\section*{Saturated charge and trap density}

\textbf{Lecturer.} Take a model tunnel oxide of thickness $t=$ 10 nm with $V=$ 12.5 V across it. The field $F=V/t$ is uniform, and trapped charge is taken not to alter it. Electrons enter at the cathode Fermi level, under an assumed barrier $\phi=$ 3 eV, and can ionise once their kinetic energy reaches an assumed $E_{\mathrm{th}}=$ 9 eV. Until then they lose no energy. With $e>0$, the kinetic energy at depth $x$ is $eFx-\phi$, so the dead space is
\begin{equation}
t_d=\frac{\phi+E_{\mathrm{th}}}{eF},
\end{equation}
here 9.60 nm. The onset $t_d=t$ lies at 12.0 V. Beyond $t_d$ an electron ionises with probability $\alpha\,dx$ in $dx$. To first order in $\alpha(t-t_d)$, the holes per electron are
\begin{equation}
P=\alpha(F)\,(t-t_d).
\end{equation}
They drift back through a sheet of $N_t$ traps per area, lying between the cathode and $t_d$. With $p$ trapped holes per area, a crossing hole is captured with probability $s_p(N_t-p)$, and a crossing electron recombines with probability $s_n p$. Per injected electron, with $N$ injected per area,
\begin{equation}
\frac{dp}{dN}=s_pP\,(N_t-p)-s_n p,\qquad p(0)=0.
\label{eq:rate}
\end{equation}
A made-up reading saturates at $p_\infty=$ 2 × 10¹⁰ cm$^{-2}$. What is $N_t$?

\textbf{Student (wrong attempt).} Charging stops when no empty trap is left:
\begin{equation}
\frac{dp}{dN}=0\;\Rightarrow\; N_t-p_\infty=0 \qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}
So $N_t=$ 2 × 10¹⁰ cm$^{-2}$.

\textbf{Lecturer.} Put $p=N_t$ into (\ref{eq:rate}). You get $dp/dN=-s_nN_t<0$. Your saturated sheet is discharging, and that is the symptom.

\textbf{Student.} But the reading is flat. Surely nothing is being captured.

\textbf{Lecturer.} Flat means that capture equals recombination. The faulty line is (\ref{eq:wrong}): it sets the capture term alone to zero.

\textbf{Student.} Then I inject for longer, and the remaining traps fill.

\textbf{Lecturer.} Let's integrate. With $k=s_pP+s_n$,
\begin{equation}
\frac{d}{dN}\left(p\,e^{kN}\right)=s_pP\,N_t\,e^{kN},
\end{equation}
and $p(0)=0$ gives
\begin{equation}
p=p_\infty\left(1-e^{-kN}\right),\qquad
p_\infty=N_t\,\frac{s_pP}{s_pP+s_n}.
\end{equation}
Longer injection brings $p$ closer to $p_\infty$, which stays below $N_t$ for $s_n>0$.

\textbf{Student.} A larger current makes more holes, though.

\textbf{Lecturer.} And it sends more electrons to recombine with them. For current density $J$ and time $\tau$, $dN=J\,d\tau/e$, so both terms scale with $J$. At fixed $F$, $p_\infty$ does not depend on $J$; it is just approached sooner.

\textbf{Student.} So how wrong was I?

\textbf{Lecturer.} Invert the result:
\begin{equation}
N_t=p_\infty\left(1+\frac{s_n}{s_pP}\right).
\end{equation}
Assume $\alpha=$ 10⁵ cm$^{-1}$, $s_p=$ 10⁻¹⁴ cm$^2$ and $s_n=$ 10⁻¹⁶ cm$^2$. Then $P=$ 0.00400 and $N_t=$ 7.00 × 10¹⁰ cm$^{-2}$. Your value is too small by a factor of 3.50: it misses 71.4\% of the model's traps. As $V$ falls to the onset, $t_d\to t$ and, for finite $\alpha$, $P\to0$, so that factor grows without bound.

The integrated rate equation, $p=p_\infty(1-e^{-kN})$, is plotted against $N$ at $V=$ 12.5 V with the assumed $\alpha$, $s_p$ and $s_n$, beside the curve for $s_n=0$ with the same $P$ and $N_t=$ 7.00 × 10¹⁰ cm$^{-2}$. With recombination the charge levels off at 2 × 10¹⁰ cm$^{-2}$, well below $N_t$; only without it do the traps go on filling towards $N_t$.

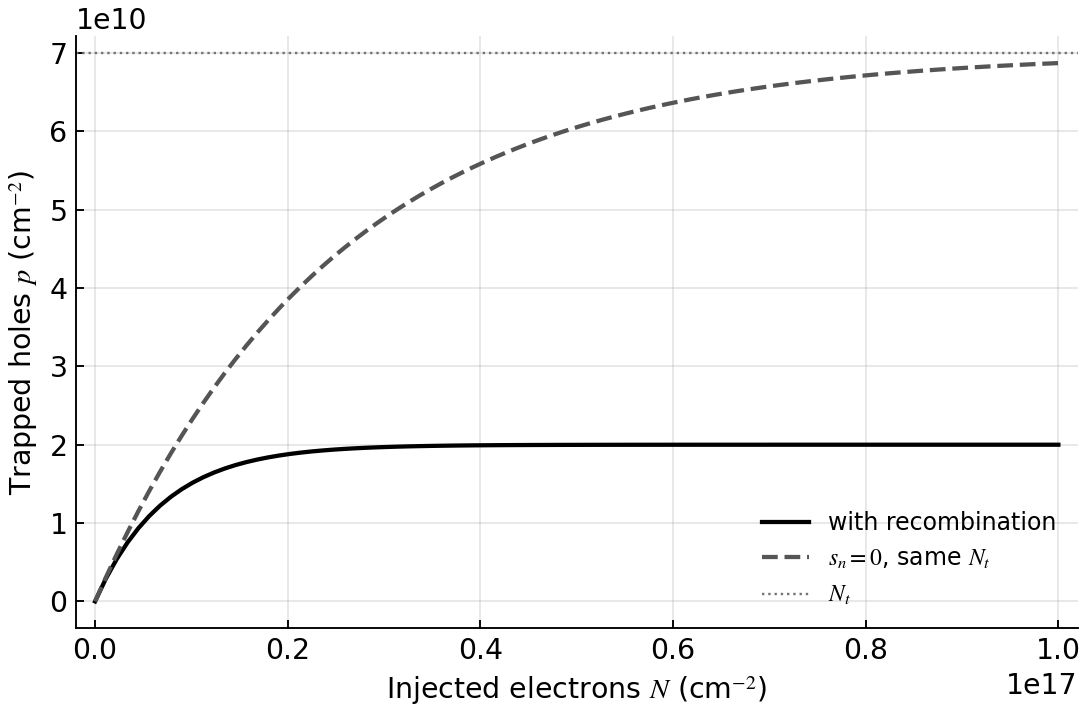

